# Hole charge along a long pMOS channel when the slope factor varies

A long-channel compact model gives the inversion charge at every point between source and drain. One of its premises is a frozen slope factor. This guide finds where that premise enters, derives the first correction, and evaluates it for charge partition in a model silicon pMOS with $L=$ 10 µm.

## Conventions and premises

- $x$ runs from source to drain, and $\xi=x/L$.
- $Q$ is the magnitude of hole charge per area, and $\psi$ the magnitude of the surface band bending. The current $I$ is positive from source to drain.
- The channel is a charge sheet on a uniformly doped n-type body. Mobility $\mu$ is constant, the state is steady, and the gradual-channel approximation holds.
- $W$ is the channel width, $U_T=k_BT/e$, and $C_{ox}$ is the oxide capacitance per area.

With depletion charge $Q_b\propto\sqrt\psi$ and a fixed gate voltage, $Q+C_{ox}\psi+Q_b(\psi)$ is constant along the channel. Hence

$$dQ=-n\,C_{ox}\,d\psi,\qquad n(\psi)=1+\frac{Q_b(\psi)}{2C_{ox}\psi}.$$

Let $\psi_s$ and $n_0$ be the values of $\psi$ and $n$ at the source, and define $q=Q/(2n_0C_{ox}U_T)$. The end values are $q_s$ and $q_d$.

## Where the assumption enters

Drift and diffusion give

$$I=\mu W\left(Q\frac{d\psi}{dx}-U_T\frac{dQ}{dx}\right).$$

**Predict:** which of the two terms needs the slope factor?

The drift term does, because $d\psi$ must be replaced by $-dQ/(nC_{ox})$. With $I=(2n_0\mu C_{ox}U_T^2W/L)\,i$,

$$i=-(2q\,r+1)\frac{dq}{d\xi},\qquad r=\frac{n_0}{n}.$$

The assumption is $r=1$: charge is linear in surface potential. Since $i$ is the same at every $\xi$, integration then gives $q^2+q=q_s^2+q_s-\xi(q_s^2+q_s-q_d^2-q_d)$. The non-negative root is

$$q_0(\xi)=-\tfrac12+\sqrt{\left(q_s+\tfrac12\right)^2-\xi\,(q_s^2+q_s-q_d^2-q_d)}.$$

**Predict:** what shapes appear at the two extremes?

For $q_d=0$ and $q_s\to\infty$, $q_0/q_s\to\sqrt{1-\xi}$. For $q_s,q_d\to0$ the squares drop out, and $q_0\to q_s-\xi(q_s-q_d)$, a straight line.

## Releasing the slope factor

Put $\theta=\sqrt{\psi/\psi_s}$ and $v=U_T/\psi_s$. Charge balance between the source and any other point reads

$$\theta^2+2(n_0-1)\theta+2n_0vq=1+2(n_0-1)+2n_0vq_s.$$

Completing the square gives

$$\theta+n_0-1=S,\qquad S=\sqrt{n_0^2+2n_0v(q_s-q)}.$$

Because $n=1+(n_0-1)/\theta$, the ratio follows as

$$r(q)=n_0\left(1-\frac{n_0-1}{S}\right).$$

**Predict:** does $r$ rise or fall towards the drain?

As $q$ falls, $S$ grows, so $r$ rises from 1. To first order in $q_s-q$,

$$r\approx1+\varepsilon(q_s-q),\qquad \varepsilon=\frac{n_0-1}{n_0}\,\frac{U_T}{\psi_s}.$$

Define $H(q)=q_sq^2-\tfrac23q^3$, whose derivative is $2q(q_s-q)$. Integrating the current equation with the end charges held fixed gives

$$q^2+q+\varepsilon H(q)=(1-\xi)\left[q_s^2+q_s+\varepsilon H(q_s)\right]+\xi\left[q_d^2+q_d+\varepsilon H(q_d)\right].$$

Insert $q=q_0+\varepsilon q_1$ and collect the terms linear in $\varepsilon$:

$$\boxed{q_1=\frac{(1-\xi)H(q_s)+\xi H(q_d)-H(q_0)}{2q_0+1}}$$

This vanishes at both ends, as the fixed end charges require.

## What happens to the partition?

Assign charge to the drain with weight $\xi$ and to the source with weight $1-\xi$. The drain share is

$$\sigma=\frac{\int_0^1\xi q\,d\xi}{\int_0^1q\,d\xi}.$$

Take strongly inverted saturation, $q_d=0$ and $q_s\gg1$, and write $w=\sqrt{1-\xi}$, $a=\varepsilon q_s$. Then $q_0=q_sw$, and the boxed result becomes

$$\varepsilon q_1=-\frac{a q_s}{3}\,w(1-w).$$

**Predict:** the profile drops at every interior point. Must the drain share drop by the same fraction as the total charge?

No. The part proportional to $w$ has the shape of $q_0$: it rescales the whole profile and leaves $\sigma$ unchanged. The share responds to the $w^2$ part. With $d\xi=-2w\,dw$,

$$\int_0^1 q\,d\xi=q_s\left(\frac23-\frac{a}{18}\right),\qquad
\int_0^1\xi q\,d\xi=q_s\left(\frac4{15}-\frac{a}{30}\right).$$

To first order in $a$,

$$\sigma=\frac25-\frac{a}{60}.$$

The total charge changes by the fraction $-a/12$, while the share changes by the fraction $-a/24$.

At finite $q_s$, diffusion stays in $q_0$ and $q_1$. Expanding the quotient then gives

$$\Delta\sigma=\frac{\varepsilon\int_0^1(\xi-\sigma_0)\,q_1\,d\xi}{\int_0^1q_0\,d\xi},$$

where $\sigma_0$ is the share calculated from $q_0$.

## Size in the model pMOS

The temperature is 300 K. The silicon dielectric constant is 11.7 (compiled value, Ioffe Institute, listed for this temperature). The other parameters are assumed:

- oxide dielectric constant 3.9 and thickness 10 nm;
- donor density 10¹⁷ cm⁻³;
- source band bending $\psi_s=$ 0.9 V;
- source charge $q_s=$ 10, with the drain at the saturation limit $q_d=0$.

The depletion charge is $Q_b(\psi_s)=\sqrt{2e\epsilon_{Si}\epsilon_0N_D\psi_s}$, where $\epsilon_{Si}$ is the dielectric constant and $N_D$ the donor density. It gives $n_0=$ 1.28, $\varepsilon=$ 0.00625 and $a=$ 0.0625. The source hole charge corresponds to $Q/C_{ox}=$ 0.661 V.

The full-law column below uses the complete $r(q)$. It solves $J(q)=\xi J(0)$, where $J(q)=\int_q^{q_s}(2p\,r(p)+1)\,dp$.

| $x$ (µm) | $q_0$ | First correction $\varepsilon q_1$ | Full-law change $q-q_0$ |
|---|---:|---:|---:|
| 2.50 | 8.60 | −0.0225 | −0.0186 |
| 5 | 6.93 | −0.0386 | −0.0304 |
| 7.50 | 4.77 | −0.0426 | −0.0315 |

**Predict:** will the first correction overstate or understate the full change?

It overstates it in all three rows. The linear expansion lets $r$ keep rising at its source rate, whereas the slope of $r$ against $q_s-q$ decreases as $S^{-3}$.

For the partition:

- The frozen slope factor gives a drain share $\sigma_0=$ 0.3932.
- The first correction is $\Delta\sigma=$ −7.87 × 10⁻⁴, or −0.200 % of the share.
- The full $r(q)$ gives a change of −5.62 × 10⁻⁴.
- The strong-inversion formula $-a/60$ gives −0.00104; its difference from the first correction comes from the diffusion terms.
- The total channel charge changes by −0.440 % at first order.

The drain-assigned charge per width is $2n_0C_{ox}U_TL\int_0^1\xi q\,d\xi$. With the frozen slope factor it is 5.85 × 10⁻⁹ C/m, and its first correction is −3.74 × 10⁻¹¹ C/m. Both scale with $L$, so at fixed $q_s$, $q_d$, $n_0$ and $\psi_s$ a longer channel leaves the fractional correction unchanged.

The gap between the first correction to the drain share and the full-law change widens as $q_s$ grows. Both are plotted relative to $\sigma_0$ at the same $q_s$, with $q_d=0$, $n_0=$ 1.28 and $\psi_s=$ 0.9 V held fixed. The strong-inversion formula $-a/60$ lies below both curves over the plotted range.

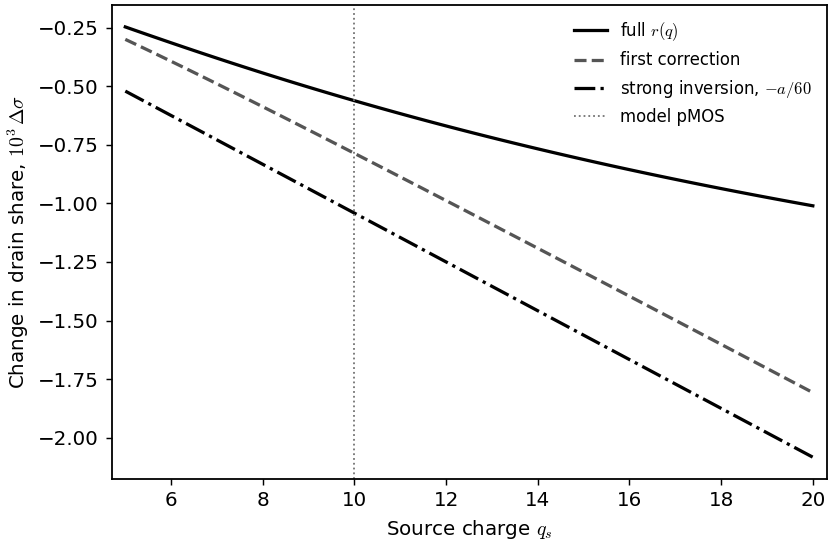

